# Lifetime bound from a test with no failures

A stress test in which no device fails gives a lower bound on the life of the population. If $n$ devices survive the times $t_1,\dots,t_n$ and their lifetimes follow a Weibull law of known slope $b$, the lower bound on the characteristic life at confidence $C$ is

$$\eta_L=\left[\frac{\sum_{i=1}^{n}t_i^{\,b}}{-\ln(1-C)}\right]^{1/b}.$$

This tutorial derives the bound, proves what its confidence level guarantees, and converts it into a limit on the failed fraction at use conditions. It ends with a high-temperature gate bias test of a model SiC MOSFET.

## Premises and notation

Time $t$ is counted from the start of the stress, and all times are expressed in one unit. $F(t)$ is the probability that a device has failed by time $t$, and $R(t)=1-F(t)$ is the probability that it survives. Logarithms are natural.

**P1. Weibull law.** Under the constant test stress, a device survives to time $t$ with probability

$$R(t)=e^{-H(t)},\qquad H(t)=\left(\frac{t}{\eta}\right)^{b},\qquad \eta>0,\quad b>0. \tag{1}$$

$H$ is the cumulative hazard, $\eta$ the characteristic life and $b$ the slope. The law holds from $t=0$ up to the longest time about which a statement is made.

**P2. Known slope.** The value of $b$ is fixed independently of this test. The life $\eta$ is an unknown constant.

**P3. One population of independent devices.** All devices share the same $\eta$ and $b$, and their lifetimes are statistically independent.

**P4. Fixed plan.** The number $n$, the running times $t_i>0$ and the confidence $C$, with $0<C<1$, are chosen before the test. The times may differ from device to device.

**P5. Failures are seen.** A failure is permanent and is detected at the final readout of the device. A device found good at $t_i$ has therefore survived the whole interval up to $t_i$.

Equation (1) fixes the meaning of the two parameters. At $t=\eta$ the cumulative hazard is 1, so the failed fraction is $1-e^{-1}$, or 63.2 %, whatever the slope. Taking logarithms twice gives

$$\ln[-\ln(1-F)]=b\ln t-b\ln\eta ,$$

a straight line of slope $b$ against $\ln t$. The failure rate among the survivors is

$$\frac{1}{R}\frac{dF}{dt}=\frac{b}{\eta}\left(\frac{t}{\eta}\right)^{b-1}.$$

It falls with time for $b<1$, is constant for $b=1$ and rises for $b>1$.

### A percolation model that satisfies P1

Divide a model gate oxide into $N$ columns, each a stack of $k$ cells. Let each cell be defective by time $t$, independently of the others, with probability $(t/\tau)^m$, where $\tau$ and $m$ are positive constants and $t\le\tau$. Let the oxide break down when all the cells of any one column are defective.

A given column conducts with probability $(t/\tau)^{km}$, and the oxide survives if none of the $N$ columns conducts. With the definitions $b=km$ and $\eta=\tau N^{-1/b}$,

$$R(t)=\left[1-\left(\frac{t}{\tau}\right)^{b}\right]^{N}=\left[1-\frac{(t/\eta)^b}{N}\right]^{N}.$$

For $N\to\infty$ at fixed $t$ and $\eta$, this tends to equation (1). Steps 1 to 7 use equation (1) itself, so they hold for any failure mechanism that satisfies P1 to P5.

## Step 1: The probability of seeing no failure

Call the test *passed* when every device survives its running time. By P1, device $i$ survives with probability $\exp[-(t_i/\eta)^b]$. By P3, the probability that all survive is the product of these factors, and by P5 this is the probability of recording a pass:

$$P_0(\eta)=\prod_{i=1}^{n}\exp\left[-\left(\frac{t_i}{\eta}\right)^{b}\right]=\exp\left[-\frac{1}{\eta^{b}}\sum_{i=1}^{n}t_i^{\,b}\right].$$

The factor $\eta^{-b}$ comes out of the sum because it is common to all devices. Define the *exposure* $S$, so that

$$S=\sum_{i=1}^{n}t_i^{\,b},\qquad P_0(\eta)=\exp\left(-\frac{S}{\eta^{b}}\right). \tag{2}$$

By P2 and P4, $S$ is a known quantity before the test begins. Two plans with the same exposure have the same probability of passing at every $\eta$, however the exposure is divided among the devices.

## Step 2: A pass gives no finite best estimate

Read as a function of $\eta$, $P_0$ is the likelihood of the observed result. Its derivative is

$$\frac{dP_0}{d\eta}=\frac{bS}{\eta^{b+1}}\,P_0>0. \tag{3}$$

Thus $P_0$ rises strictly and continuously, from 0 as $\eta\to0$ to 1 as $\eta\to\infty$. It has no maximum at finite $\eta$, so there is no finite maximum-likelihood estimate of the life: of two candidate lives, the longer makes the pass more probable.

Short lives, on the other hand, make a pass improbable. This is the information that a one-sided bound extracts.

## Step 3: Solving for the bound

Reject every value of $\eta$ for which a pass has a probability below $1-C$. Because $P_0$ rises strictly from 0 to 1, it takes the value $1-C$ at a single point $\eta_L$, and the rejected values are those below that point. The defining equation is

$$\exp\left(-\frac{S}{\eta_L^{\,b}}\right)=1-C .$$

Take the logarithm of both sides and change the sign:

$$\frac{S}{\eta_L^{\,b}}=\Lambda,\qquad \Lambda\equiv-\ln(1-C).$$

The number $\Lambda$ is positive because $0<1-C<1$. Solving for $\eta_L^{\,b}$ and taking the positive $b$-th root gives the result:

$$\boxed{\;\eta_L=\left(\frac{S}{\Lambda}\right)^{1/b}=\left[\frac{\sum_{i=1}^{n}t_i^{\,b}}{-\ln(1-C)}\right]^{1/b}\;} \tag{4}$$

The exposure has the dimension of time to the power $b$, so $\eta_L$ is a time. A higher confidence increases $\Lambda$ and lowers the bound. At $C=1-e^{-1}$, $\Lambda$ equals 1 and the bound reduces to $S^{1/b}$.

For hand calculation, choose a reference time $t_0$, such as the full test duration, and define an effective number of devices:

$$n_{\mathrm{eff}}=\sum_{i=1}^{n}\left(\frac{t_i}{t_0}\right)^{b},\qquad \eta_L=t_0\left(\frac{n_{\mathrm{eff}}}{\Lambda}\right)^{1/b}. \tag{5}$$

A device that runs for $t_0$ counts as one, and a device that runs for half that time counts as $2^{-b}$. If all devices run for $t_0$, then $n_{\mathrm{eff}}=n$.

## Step 4: Proof of the confidence level

A lower bound has confidence $C$ if, for every true value of $\eta$, the procedure produces a false statement with probability at most $1-C$. The probability refers to repetitions of the test on fresh samples, since $\eta$ is a constant by P2.

The procedure must be specified for every outcome. If the test is passed, state "$\eta\ge\eta_L$". If any device fails, make no claim, which amounts to reporting a lower bound of zero. By P4, $\eta_L$ is the same number in every repetition, and there are two cases.

1. The true life satisfies $\eta\ge\eta_L$. The statement is true whenever it is made, so the probability of a false statement is zero.
2. The true life satisfies $\eta<\eta_L$. A false statement is made whenever the test is passed. By equation (3), this has probability $P_0(\eta)<P_0(\eta_L)=1-C$.

In both cases the error probability is at most $1-C$, which proves the confidence level.

**No larger bound can be claimed from a pass.** Suppose another procedure reports $\eta'>\eta_L$ after a pass. Take a population whose true life lies between $\eta_L$ and $\eta'$. Every pass then produces a false statement, and passes occur with probability $P_0(\eta)>1-C$. That procedure does not have confidence $C$. Equation (4) is therefore the largest bound that this outcome supports.

**The guarantee covers one planned test.** Suppose up to $j$ attempts on fresh samples were allowed and any pass were accepted. As $\eta$ approaches $\eta_L$ from below, each attempt fails with a probability approaching $C$. The probability of at least one pass, and hence of a false statement, approaches $1-C^{\,j}$, which exceeds $1-C$ for $j\ge2$.

## Step 5: Bounds on failed fraction and percentile life

At any fixed $t>0$, the cumulative hazard in equation (1) decreases as $\eta$ increases. The statement $\eta\ge\eta_L$ is therefore equivalent to $H(t)\le H_U(t)$ and to $F(t)\le F_U(t)$, where

$$H_U(t)=\left(\frac{t}{\eta_L}\right)^{b}=\frac{\Lambda\,t^{b}}{S},\qquad F_U(t)=1-e^{-H_U(t)}. \tag{6}$$

Solving equation (1) for the time $t_p$ at which a fraction $p$ has failed gives $t_p=\eta\,[-\ln(1-p)]^{1/b}$. This increases with $\eta$, so its lower bound is

$$t_{p,L}=\eta_L\,[-\ln(1-p)]^{1/b}. \tag{7}$$

All these bounds are true or false together with $\eta\ge\eta_L$. They hold simultaneously, for every $t$ and $p$, at confidence $C$.

As a check, let all devices run for $t_0$ and evaluate equation (6) at $t=t_0$. Then $H_U=\Lambda/n$ and

$$F_U(t_0)=1-(1-C)^{1/n}.$$

The slope has dropped out. The same expression follows from treating the test as $n$ independent pass-or-fail trials and setting $(1-F_U)^n=1-C$.

## Step 6: Sizing the test

Suppose the goal is to show that the failed fraction at time $t_*$ is at most $F_*$. Write $H_*=-\ln(1-F_*)$. The goal is met when $H_U(t_*)\le H_*$, which by equation (6) means $S\ge\Lambda t_*^{\,b}/H_*$. For equal running times $S=nt_0^{\,b}$, and the condition becomes

$$n\ge\frac{\Lambda}{H_*}\left(\frac{t_*}{t_0}\right)^{b}. \tag{8}$$

Alternatively, keep the devices and multiply every planned running time by a factor $s$. The exposure is multiplied by $s^b$, so the goal is just met at

$$s=\left[\frac{H_U(t_*)}{H_*}\right]^{1/b}, \tag{9}$$

where $H_U$ belongs to the original plan.

By equation (5), doubling all running times doubles $\eta_L$, while doubling the sample multiplies it by $2^{1/b}$. For equal budgets of device-hours, longer runs thus give the larger bound when $b>1$, and larger samples give the larger bound when $b<1$.

A plan also has to be passable. Substituting $S=\Lambda\eta_L^{\,b}$ into equation (2) gives $P_0=\exp[-\Lambda(\eta_L/\eta)^b]$. A population whose life equals $\eta_L$ passes with probability $1-C$. To pass with a chosen probability $P$, it needs the life

$$\eta=\eta_L\left(\frac{\Lambda}{-\ln P}\right)^{1/b}. \tag{10}$$

## Step 7: Dependence on the slope

The test supplies no value of $b$, so the effect of the chosen value has to be computed. Define the weights $w_i=t_i^{\,b}/S$, which are positive and sum to 1. Since $\partial t_i^{\,b}/\partial b=t_i^{\,b}\ln t_i$,

$$\frac{\partial\ln S}{\partial b}=\sum_i w_i\ln t_i .$$

Differentiating $\ln\eta_L=(\ln S-\ln\Lambda)/b$ and $\ln H_U=\ln\Lambda+b\ln t-\ln S$ then gives

$$\frac{\partial\ln\eta_L}{\partial b}=\frac1b\sum_i w_i\ln\frac{t_i}{\eta_L},\qquad \frac{\partial\ln H_U(t)}{\partial b}=\sum_i w_i\ln\frac{t}{t_i}. \tag{11}$$

The signs of the logarithms lead to three conclusions.

- If $\eta_L$ exceeds every running time, a larger slope lowers $\eta_L$.
- If $t$ is shorter than every running time, a larger slope lowers $F_U(t)$. The smallest admissible slope is then the cautious choice.
- If $t$ is longer than every running time, a larger slope raises $F_U(t)$. The largest admissible slope is then the cautious choice.

P2 can now be relaxed to the premise that $b$ lies in a known interval. The largest $F_U(t)$ over that interval is at least as large as the bound for the true slope. It therefore holds with confidence at least $C$.

## Step 8: Transfer to use conditions

Two further premises connect the test to the application.

**P6. Time scaling.** Going from test stress to use stress multiplies every lifetime by a known acceleration factor $A$, which leaves the slope unchanged.

**P7. Area scaling.** A device with $\rho$ times the gate area of the tested device survives with probability $R^{\rho}$. In the percolation model this follows from multiplying $N$ by $\rho$.

Together they give $R_{\mathrm{use}}(t)=[R(t/A)]^{\rho}=\exp[-\rho\,(t/A\eta)^b]$. This is again a Weibull law, with characteristic life $A\rho^{-1/b}\eta$. Multiplication by a known positive factor preserves the inequality $\eta\ge\eta_L$ and its confidence, so

$$\eta_{L,\mathrm{use}}=A\,\rho^{-1/b}\,\eta_L,\qquad F_{U,\mathrm{use}}(t)=1-\exp\left[-\frac{\rho\,\Lambda}{S}\left(\frac{t}{A}\right)^{b}\right]. \tag{12}$$

For equal areas, a mission of duration $t_m$ is equivalent to the time $t_*=t_m/A$ at test stress. Steps 6 and 7 apply with that time.

For the illustration, take a life proportional to $e^{-\gamma E}$ at fixed temperature, where $\gamma$ is the field acceleration parameter. Take the oxide field to be $E=(V-V_0)/d$, with gate voltage $V$, oxide thickness $d$ and an offset $V_0$ that is the same at both voltages. The offset cancels in the ratio of the two lives:

$$A=e^{\gamma\,\Delta E},\qquad \Delta E=\frac{V_{\mathrm{test}}-V_{\mathrm{use}}}{d}. \tag{13}$$

The cumulative hazard in equation (12) is proportional to $A^{-b}$. Lowering $\gamma$ by $\delta\gamma$ therefore multiplies it by $\exp(b\,\Delta E\,\delta\gamma)$. The confidence $C$ accounts for the random sampling of devices, with $A$ taken as known.

## Illustration: SiC MOSFETs in a 1000 h gate bias test

**The test.** A sample of 231 SiC MOSFETs is held at a gate voltage of 25 V and a temperature of 450 K. By plan, 200 devices run for 1000 h and the other 31 are removed after 500 h. Failure means breakdown of the gate oxide, and no device fails. The confidence is $C$ = 0.9.

**The goal.** The application uses the same device ($\rho=1$) at the same temperature, with a gate voltage of 18 V for a mission of $t_m$ = 100000 h. The failed fraction is to be at most $F_*$ = 0.10 %.

**The model.** We assume a slope $b$ = 1.5, an oxide thickness $d$ = 50 nm and a field acceleration parameter $\gamma$ = 40 nm/V. These are assumed parameters of a model device that obeys P1 to P7, and the results are those of the model.

**Bound at test stress.** The confidence gives $\Lambda$ = 2.303. With $t_0$ = 1000 h, each device removed early counts as 0.354 of a full device, so $n_{\mathrm{eff}}$ = 211.0. Equation (5) gives

$\eta_L$ = **2.03 × 10⁴ h**,

which is 20.3 times the test duration. By equation (6), the failed fraction after 1000 h at test stress is at most 1.09 %.

**Bound at use stress.** The field difference is $\Delta E$ = 0.140 V/nm, and equation (13) gives $A$ = 270. The mission is equivalent to $t_*$ = 370 h at test stress. Equation (12) gives $\eta_{L,\mathrm{use}}$ = 5.50 × 10⁶ h and a failed fraction at the end of the mission of at most **0.245 %**.

This limit lies above the goal, so the pass does not demonstrate the goal. Equation (7) expresses the same shortfall as a time: the life to a failed fraction $F_*$ at use stress is at least 5.50 × 10⁴ h, a bound shorter than the mission.

**A plan that meets the goal.** Equation (8) calls for 518 devices, all running for 1000 h without failure. Alternatively, equation (9) calls for the original sample with all running times multiplied by 1.82. For the original plan, equation (10) shows that a population needs a true life of 7.82 times $\eta_L$ to pass with probability 0.9.

**Effect of the assumed parameters.** The table repeats the calculation for two other assumed slopes at the same $A$.

| Slope $b$ | $n_{\mathrm{eff}}$ | $\eta_L$ at test stress (h) | Limit on failed fraction at end of mission (%) |
|---|---|---|---|
| 1 | 215.5 | 9.36 × 10⁴ | 0.394 |
| 1.5 | 211.0 | 2.03 × 10⁴ | 0.245 |
| 2 | 207.8 | 9500 | 0.151 |

The smallest slope gives the highest lower bound $\eta_L$ on the characteristic life and also the highest limit on the failed fraction. Both trends follow from equation (11), because $\eta_L$ exceeds both running times while $t_*$ is shorter than both. If the slope is known to lie between 1 and 2, the limit that holds at confidence $C$ is therefore 0.394 %.

The plot below shows the limit $F_{U,\mathrm{use}}(t)$ of equation (12) for the three slopes, with $C$ = 0.9, $A$ = 270 and $\rho=1$ held fixed. The curves cross near 2.7 × 10⁵ h, the use time equivalent to the full test duration, where the limit hardly depends on the slope; at shorter times they fan out, and the smallest slope gives the highest limit. At the end of the mission all three lie above the goal of 0.10 %.

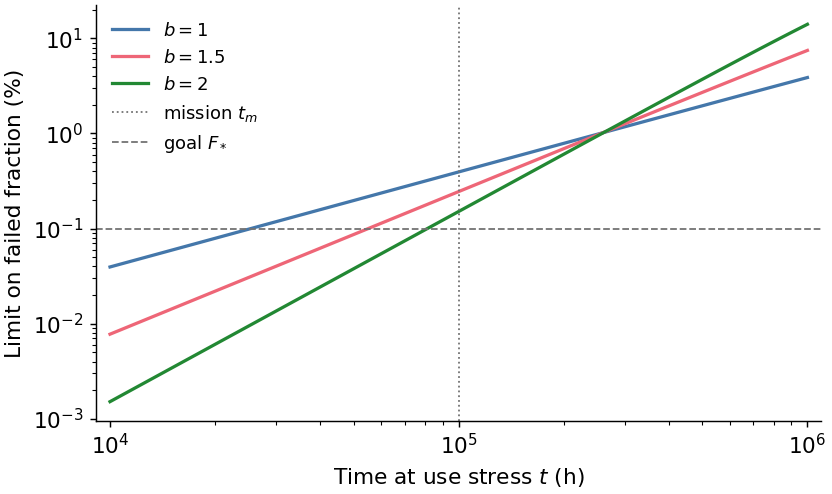

Finally, keep $b$ = 1.5 and lower the assumed $\gamma$ to 30 nm/V. The acceleration factor falls to 66.7, and the bound on the cumulative hazard at the end of the mission grows by a factor of 8.17. The limit on the failed fraction becomes 1.98 %. The bound at test stress, which does not involve $\gamma$, remains 2.03 × 10⁴ h.